\section*{Depth blocked by an undersaturated inhibitor dose in a hole}

\subsection*{Statement}

A cylindrical hole of diameter $d$ and depth $L\gg d$, bare at first, is exposed for a time $t$ to an inhibitor that strikes the outer surface with a constant flux $F$ (molecules per area and time). The wall can bind $n_s$ molecules per area. Under the premises below, the wall is saturated, or blocked, from the mouth down to the depth
\begin{equation}
z=d\,\sqrt{\frac{2Ft}{3n_s}}
\label{eq:main}
\end{equation}
and is bare beyond it, as long as $z\le L$. A model that divides the wall into three equal rings fills them one after another, in time intervals in the ratio $1:3:5$. It reproduces Eq.~\eqref{eq:main}, coefficient included, at each moment when a ring becomes full.

\subsection*{Premises}

The depth $x$ is measured from the mouth, $\theta$ is the occupied fraction of the wall capacity, and $f=\rho\bar v/4$ is the local flux on the wall for a gas of number density $\rho$ and mean speed $\bar v$.

\begin{enumerate}
\item The flow is molecular and isothermal, with diffuse re-emission. Knudsen's long-tube diffusion coefficient $D=d\bar v/3$ is applied at every depth.
\item The entrance has no resistance, so $f=F$ at $x=0$.
\item Bound inhibitor does not desorb, and the floor of the hole takes up none.
\item The gas stored in the hole is omitted from the particle balance.
\item Sticking is strong: unsaturated wall is a perfect sink, so $f=0$ wherever $\theta<1$.
\end{enumerate}

By the first premise, the number of molecules passing down the hole per unit time is
\begin{equation}
I=-\frac{\pi d^2}{4}\,D\,\frac{\partial\rho}{\partial x}
=-K\,\frac{\partial f}{\partial x},
\qquad K=\frac{\pi d^3}{3}.
\label{eq:current}
\end{equation}
A stretch of length $x$ that takes up nothing therefore acts as a resistance $x/K$, with $f$ as the potential.

\subsection*{The three-ring model}

Three is the smallest number of rings that can show a full, a partly filled and an empty ring at once. Each ring has length $h=L/3$ and capacity $C=\pi d\,h\,n_s$, concentrated at its centre $x_k=(k-\tfrac12)h$, with $k=1,2,3$. Neighbouring centres are joined by the conductance $G=K/h$. The first centre lies half a ring from the mouth and is joined to it by $2G$. With $I_k$ the current arriving at ring $k$,
\begin{equation}
\begin{aligned}
&I_1=2G(F-f_1),\quad I_2=G(f_1-f_2),\quad I_3=G(f_2-f_3),\\
&C\,\frac{d\theta_k}{dt}=I_k-I_{k+1},\qquad I_4=0 .
\end{aligned}
\label{eq:rings}
\end{equation}

Let ring $k$ be the first that is not full. Then $f_k=0$, and no current passes beyond it. The full rings above it take up nothing, so the resistances add to $(k-\tfrac12)/G$ and the ring receives the constant current $2GF/(2k-1)$. It fills in the time
\begin{equation}
\Delta t_k=(2k-1)\,\tau,\qquad
\tau=\frac{C}{2GF}=\frac{3n_sh^2}{2d^2F}.
\label{eq:tau}
\end{equation}
The first $k$ odd numbers sum to $k^2$, so ring $k$ is full at $t_k=k^2\tau$. While it fills, its coverage is
\begin{equation}
\theta_k=\frac{t/\tau-(k-1)^2}{2k-1},
\qquad (k-1)^2\le \frac{t}{\tau}\le k^2 .
\label{eq:theta}
\end{equation}
Define the blocked depth of the model as $z_R=h(\theta_1+\theta_2+\theta_3)$. At $t=t_k$ it equals $kh=h\sqrt{t/\tau}$. Inserting $\tau$ from Eq.~\eqref{eq:tau} cancels $h$ and gives Eq.~\eqref{eq:main}.

\subsection*{Comparison with the continuous wall}

On a continuous wall saturated down to $z$, the flux falls linearly from $F$ at the mouth to zero at the front. The current $KF/z$ is spent in advancing the front:
\begin{equation}
\pi d\,n_s\,\frac{dz}{dt}=\frac{KF}{z},
\qquad
t=\int_0^z\frac{\pi d\,n_s\,x}{KF}\,dx=\frac{3n_sz^2}{2d^2F}.
\label{eq:front}
\end{equation}
This proves Eq.~\eqref{eq:main} for all $z\le L$. The integrand is linear in $x$, so its integral over one ring equals $h$ times its value at the ring's centre. That product is $\Delta t_k$, which is why the two descriptions agree at the ring boundaries for any $h$.

Between these moments $z_R=h(k-1+\theta_k)$ grows linearly in time. Equation~\eqref{eq:theta} and $z^2=h^2t/\tau$ give
\begin{equation}
z^2-z_R^2=h^2\,\theta_k(1-\theta_k).
\label{eq:gap}
\end{equation}
The difference lies between zero and $h^2/4$ and is largest when a ring is half full.

\subsection*{Finite sticking probability}

Replace the fifth premise by Langmuir uptake with sticking probability $s$ on bare wall, $n_s\,d\theta_k/dt=s f_k(1-\theta_k)$. In terms of the scaled local exposure $u_k=(s/n_s)\int_0^t f_k\,dt'$, the coverage is $\theta_k=1-e^{-u_k}$. Integrating Eq.~\eqref{eq:rings} over time and working upward from the last ring gives
\begin{equation}
\begin{aligned}
u_2&=u_3+\kappa\,\theta_3,\\
u_1&=u_2+\kappa\,(\theta_2+\theta_3),\\
\frac{sFt}{n_s}&=u_1+\frac{\kappa}{2}\,(\theta_1+\theta_2+\theta_3),
\qquad \kappa=\frac{3sh^2}{d^2}.
\end{aligned}
\label{eq:recursion}
\end{equation}
This is a closed-form solution with $u_3$ as parameter: each value of $u_3$ yields the three coverages and the time. Adding the three lines gives
\begin{equation}
\frac{t}{\tau}=\theta_1+3\theta_2+5\theta_3+\frac{2u_3}{\kappa}.
\label{eq:sum}
\end{equation}

Since $\theta_1\ge\theta_2\ge\theta_3$, Eq.~\eqref{eq:sum} implies $\theta_3\le t/(9\tau)$. At fixed $t<9\tau$ the exposure $u_3$ is thus bounded, and the last term vanishes as $\kappa\to\infty$. In that limit Eq.~\eqref{eq:recursion} forces a ring to be full whenever the next has a nonzero coverage, which restores Eq.~\eqref{eq:theta}. Strong sticking in the ring model therefore means $\kappa\gg1$.

For any $\kappa$, define a depth from the first moment of the coverage, $z_M^2=2h\sum_k x_k\theta_k=h^2(\theta_1+3\theta_2+5\theta_3)$. With $z$ still given by Eq.~\eqref{eq:main}, Eq.~\eqref{eq:sum} becomes
\begin{equation}
z_M^2=z^2-\frac{2d^2}{3s}\,u_3 .
\label{eq:moment}
\end{equation}
The continuous wall obeys the same relation. Its time-integrated balance is $\partial^2u/\partial x^2=3s\theta/d^2$, with $u(0)=sFt/n_s$ and $\partial u/\partial x=0$ at $x=L$. Multiplying by $x$ and integrating by parts gives
\begin{equation}
u(0)-u(L)=\frac{3s}{d^2}\int_0^L x\,\theta\,dx ,
\end{equation}
which is Eq.~\eqref{eq:moment} with $z_M^2=2\int_0^L x\theta\,dx$ and with $u(L)$ in place of $u_3$. The shortfall of $z_M^2$ is thus set by the exposure that reaches the bottom.

\subsection*{Numbers for a model aminosilane}

Take $d=100$~nm and $L=3~\mu$m, so that $h=1~\mu$m. The inhibitor is a model aminosilane of mass $m=117$~amu, dosed at $p=1$~Pa and $T=450$~K, with an assumed wall capacity $n_s=2~\mathrm{nm^{-2}}$. The Hertz--Knudsen formula for an ideal gas in equilibrium gives
\begin{equation}
F=\frac{p}{\sqrt{2\pi m k_BT}}=11.5~\mathrm{nm^{-2}\,ms^{-1}},
\end{equation}
and hence $\tau=26.1$~ms. The stored gas omitted by the fourth premise is at most the fraction $pd/(4k_BTn_s)=2.0 \times 10^{-6}$ of the wall capacity. For perfect sinks the model gives the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t/\tau$ & $t$ (ms) & $(\theta_1,\theta_2,\theta_3)$ & $z_R$ ($\mu$m) & $z$ ($\mu$m) & $z/d$\\
\hline
$1/2$ & 13.1 & $(\tfrac12,0,0)$ & 0.50 & 0.71 & 7.1\\
$1$ & 26.1 & $(1,0,0)$ & 1.00 & 1.00 & 10.0\\
$5/2$ & 65.3 & $(1,\tfrac12,0)$ & 1.50 & 1.58 & 15.8\\
$4$ & 105 & $(1,1,0)$ & 2.00 & 2.00 & 20.0\\
$13/2$ & 170 & $(1,1,\tfrac12)$ & 2.50 & 2.55 & 25.5\\
$9$ & 235 & $(1,1,1)$ & 3.00 & 3.00 & 30.0\\
\hline
\end{tabular}
\end{center}

The two depths coincide at $t/\tau=1,4,9$ and differ according to Eq.~\eqref{eq:gap} in the other rows. Blocking the upper third of the hole takes one ninth of the dose that blocks all of it.

The blocked depth for perfect sinks is plotted against $t/\tau$ for the continuous wall and for the three rings, with $h=1~\mu$m and $\tau=26.1$~ms. The ring depth $z_R$ follows three straight chords of the square-root curve $z$, meeting it each time a ring becomes full and lying below it in between. The chords have slopes in the ratio $1:\tfrac13:\tfrac15$, because each deeper ring is fed through a longer stretch of saturated wall.

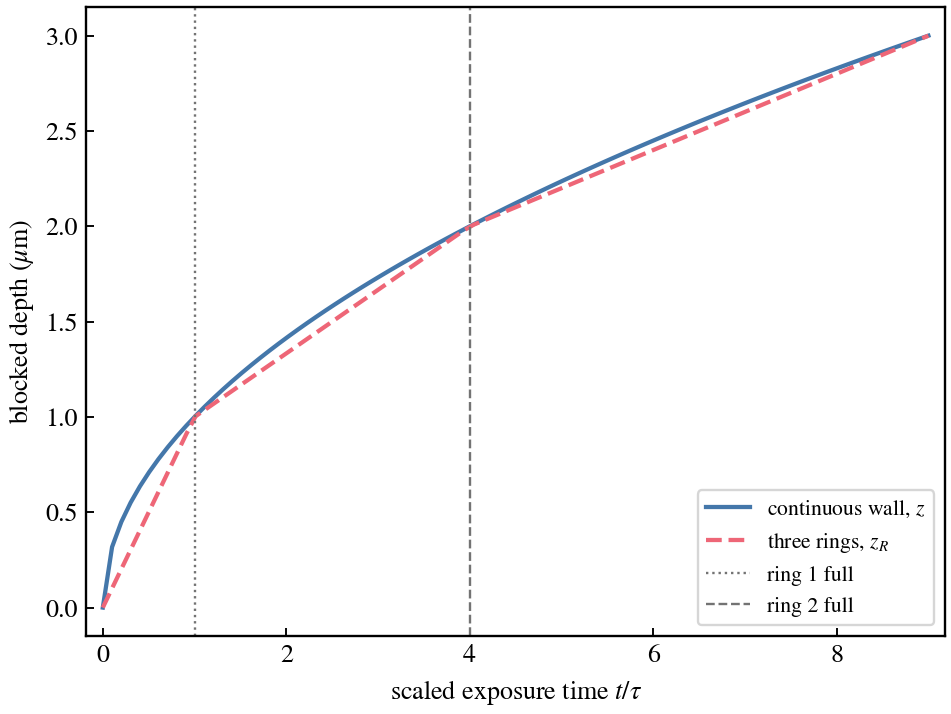

An assumed sticking probability $s=0.5$ gives $\kappa=150$. At $t=4\tau$, Eq.~\eqref{eq:recursion} then yields $\theta_1=1.000$, $\theta_2=0.963$ and $\theta_3=0.022$. Compared with $z=2.00~\mu$m from Eq.~\eqref{eq:main}, the model's depth $z_R$ is smaller by 15~nm and its moment depth $z_M$ by 0.074~nm.